# From heat capacity and valence to the Anderson model

Dear colleague,

Two of your observables, the linear heat-capacity coefficient $\gamma$ and the f occupation $n_f$, follow from one set of mean-field equations. The five problems below derive these equations and then use them in both directions for a model cerium compound.

**Model and conventions.** An f level of degeneracy $N=2J+1\ge 2$ holds at most one electron ($U=\infty$). A slave boson $b$ marks the empty state:

$$H=\sum_{k,m}\varepsilon_k c^\dagger_{km}c_{km}+e_f\sum_m f^\dagger_m f_m+V\sum_{k,m}\left(f^\dagger_m b\,c_{km}+\text{h.c.}\right),$$

$$\sum_m f^\dagger_m f_m+b^\dagger b=1 .$$

- Energies are counted from the Fermi level, and $T_K$ is an energy.
- Each channel $m$ has a constant conduction density of states $\rho$ between $-D$ and $D$.
- $\Delta=\pi\rho V^2$ is the bare half-width at half maximum.
- $D$ is much larger than the renormalised energies $e^*$ and $\Delta^*$ defined below. In this wide-band limit $\sum_k V^2/(\omega-\varepsilon_k+i0)$ is replaced by $-i\Delta$, and integrals over occupied states start at $-D$.

## Problem 1: The occupation

Replace $b$ by a real number $r>0$ and impose the constraint on average with a multiplier $\lambda$. Find $n_f$ at zero temperature.

**Solution.** The mean-field Hamiltonian is

$$H_{MF}=\sum_{k,m}\varepsilon_k c^\dagger_{km}c_{km}+e^*\sum_m f^\dagger_mf_m+rV\sum_{k,m}(f^\dagger_mc_{km}+\text{h.c.})+\lambda(r^2-1),$$

with $e^*=e_f+\lambda$. It describes free electrons coupled to a level through $rV$, so the retarded f function is

$$G_f(\omega)=\frac{1}{\omega-e^*+i\Delta^*},\qquad \Delta^*=r^2\Delta .$$

Stationarity in $\lambda$ gives $r^2=1-n_f$, hence

$$\Delta^*=\Delta(1-n_f).$$

The occupation is the filled part of $N$ Lorentzians. With the lower limit sent to $-\infty$,

$$n_f=\frac N\pi\int_{-\infty}^0\frac{\Delta^*\,d\omega}{(\omega-e^*)^2+\Delta^{*2}}=\frac N\pi\left(\frac\pi2-\arctan\frac{e^*}{\Delta^*}\right).$$

The bracket is the polar angle $\theta$ of the complex number $e^*+i\Delta^*$, so $\theta=\pi n_f/N$. Since $r>0$ requires $n_f<1$, and $N\ge2$, this angle lies below $\pi/2$. Therefore $e^*>0$ and

$$n_f=\frac N\pi\arctan\frac{\Delta^*}{e^*}.$$

## Problem 2: The level position

Use stationarity in $r$ to find $e^*$.

**Solution.** The Hellmann–Feynman theorem turns $\partial E/\partial r=0$ into

$$V\sum_{k,m}\langle f^\dagger_mc_{km}+\text{h.c.}\rangle+2\lambda r=0 .$$

The mixed retarded function is $G_{kf}=rV\,G_f/(\omega-\varepsilon_k+i0)$. Its sum over $k$, multiplied by $V$, is $-ir\Delta\,G_f$. For one channel this gives

$$V\sum_k\langle f^\dagger_mc_{km}\rangle=-\frac1\pi\int_{-D}^0\text{Im}\left[-ir\Delta\,G_f\right]d\omega=\frac{r\Delta}\pi\int_{-D}^0\frac{(\omega-e^*)\,d\omega}{(\omega-e^*)^2+\Delta^{*2}} .$$

Define $T_K=|e^*+i\Delta^*|=\sqrt{e^{*2}+\Delta^{*2}}$. The last integral equals

$$\ln\frac{T_K}{\sqrt{(D+e^*)^2+\Delta^{*2}}}\;\to\;\ln\frac{T_K}{D}$$

in the wide-band limit. The Hermitian conjugate doubles the term and the channels contribute a factor $N$. Division by $2r$ yields $\lambda=(N\Delta/\pi)\ln(D/T_K)$, that is,

$$e^*=e_f+\frac{N\Delta}\pi\ln\frac D{T_K}.$$

## Problem 3: One equation for one unknown

Reduce the conditions to a single equation for $n_f$, and show that it has one solution between 0 and 1.

**Solution.** In polar form $e^*=T_K\cos\theta$ and $\Delta^*=T_K\sin\theta$. Combined with $\Delta^*=\Delta(1-n_f)$ this gives

$$T_K=\frac{\Delta(1-n_f)}{\sin(\pi n_f/N)} .$$

Insertion into the result of Problem 2 leaves

$$\Delta(1-n_f)\cot\frac{\pi n_f}N-e_f-\frac{N\Delta}\pi\ln\frac{D\sin(\pi n_f/N)}{\Delta(1-n_f)}=0 .$$

As $n_f$ grows from 0 to 1, the factors $1-n_f$ and $\cot(\pi n_f/N)$ are positive and decrease, so the first term decreases. The logarithm increases and carries a minus sign. The left side thus falls continuously from $+\infty$ to $-\infty$ and crosses zero once.

## Problem 4: Heat capacity and Wilson ratio

Find the impurity contribution $\gamma=C/T$ for $T\to0$, and the spin susceptibility $\chi=\partial M/\partial B$ at $B\to0$. The field couples to the f moment alone, with Landé factor $g$.

**Solution.** The self-energy $-i\Delta^*$ does not depend on $\omega$, so the density of states added by the impurity is the f spectral density. At the Fermi level it is

$$\rho_f(0)=\frac N\pi\frac{\Delta^*}{e^{*2}+\Delta^{*2}}=\frac{N\sin(\pi n_f/N)}{\pi T_K}.$$

At fixed $r$ and $\lambda$, the Sommerfeld expansion changes the free energy by $-\pi^2k_B^2T^2\rho_f(0)/6$. The parameters $r$ and $\lambda$ shift in order $T^2$. Because the free energy is stationary in them, this shift enters in order $T^4$ and leaves $\gamma$ unchanged. Hence

$$\gamma=\frac{\pi^2k_B^2}3\rho_f(0)=\frac{\pi k_B^2}3\,\frac{N\sin(\pi n_f/N)}{T_K}.$$

The field moves level $m$ to $e^*-g\mu_BmB$ and changes its occupation by $g\mu_BmB\,\rho_f(0)/N$. These changes sum to zero over $m$. Reversal of $B$ merely relabels the levels, so $r$ and $\lambda$ have no term linear in $B$. With $\sum_mm^2=NJ(J+1)/3$,

$$\chi=\frac{g^2\mu_B^2J(J+1)}3\,\rho_f(0).$$

The Wilson ratio is therefore

$$R_W=\frac{\pi^2k_B^2}{g^2\mu_B^2J(J+1)}\,\frac\chi\gamma=1 .$$

## Problem 5: A model cerium compound

Consider a model compound with the stoichiometry CeSn₃, hence one cerium site per formula unit. Each site is treated as an independent impurity with $J=5/2$ and $N=6$. The numbers below belong to this model and are not measured properties of CeSn₃.

**(a)** The assumed parameters are $D$ = 3 eV, $e_f$ = −1 eV and $\Delta$ = 0.12 eV. Find $n_f$ and $\gamma$.

**(b)** Suppose instead that you hand me the made-up readings $\gamma$ = 0.05 J mol⁻¹ K⁻² and $n_f$ = 0.9. Keep the assumed $D$, and find $T_K$, $\Delta$ and $e_f$. How does an error in $n_f$ propagate?

**Solution (a).** The root of the equation in Problem 3 gives the first row, and the other rows follow from it. Multiplication by Avogadro's number converts $\gamma$ to one mole of formula units.

| Quantity | Model value |
|---|---|
| $n_f$ | 0.876 |
| $T_K$ | 33.5 meV |
| $T_K/k_B$ | 389 K |
| $e^*$ | 30.0 meV |
| $\Delta^*$ | 14.8 meV |
| $\gamma$ | 0.0595 J mol⁻¹ K⁻² |

The ratio $D/T_K$ is 89.5, in line with the wide-band premise.

**Solution (b).** For a molar $\gamma$, the result of Problem 4 is solved for $T_K$, and those of Problems 3 and 2 then give the bare parameters:

$$T_K=\frac{\pi N_Ak_B^2}{3\gamma}N\sin\frac{\pi n_f}N,\qquad \Delta=\frac{T_K\sin(\pi n_f/N)}{1-n_f},$$

$$e_f=T_K\cos\frac{\pi n_f}N-\frac{N\Delta}\pi\ln\frac D{T_K}.$$

The readings yield $T_K$ = 40.9 meV, or 474 K after division by $k_B$. The bare parameters are $\Delta$ = 0.186 eV and $e_f$ = −1.49 eV. The first two formulas do not contain $D$, so the assumed bandwidth affects $e_f$ alone.

At fixed $\gamma$ the logarithmic slopes are

$$\frac{\partial\ln T_K}{\partial n_f}=\frac\pi N\cot\frac{\pi n_f}N,\qquad \frac{\partial\ln\Delta}{\partial n_f}=\frac{2\pi}N\cot\frac{\pi n_f}N+\frac1{1-n_f}.$$

To first order, raising $n_f$ by 0.01 raises $T_K$ by 1.0 per cent and $\Delta$ by 12 per cent. For these readings, the inferred hybridisation width is thus more sensitive to your valence measurement than the inferred Kondo scale is.

The inferred energies $\Delta$ and $T_K$ are plotted against the f occupation $n_f$, with $\gamma$ held at 0.05 J mol⁻¹ K⁻² and the reading $n_f$ = 0.9 marked. $\Delta$ climbs ever more steeply as $n_f$ increases, while $T_K$ rises only slightly.

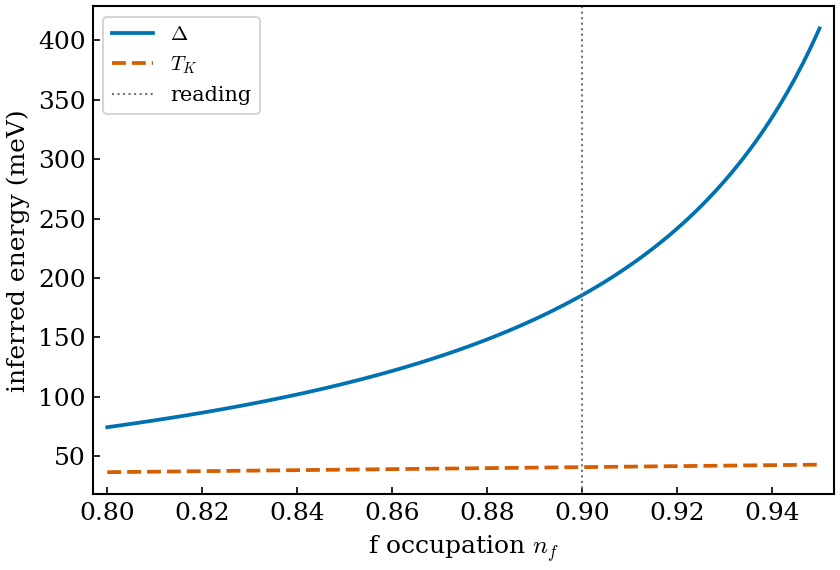

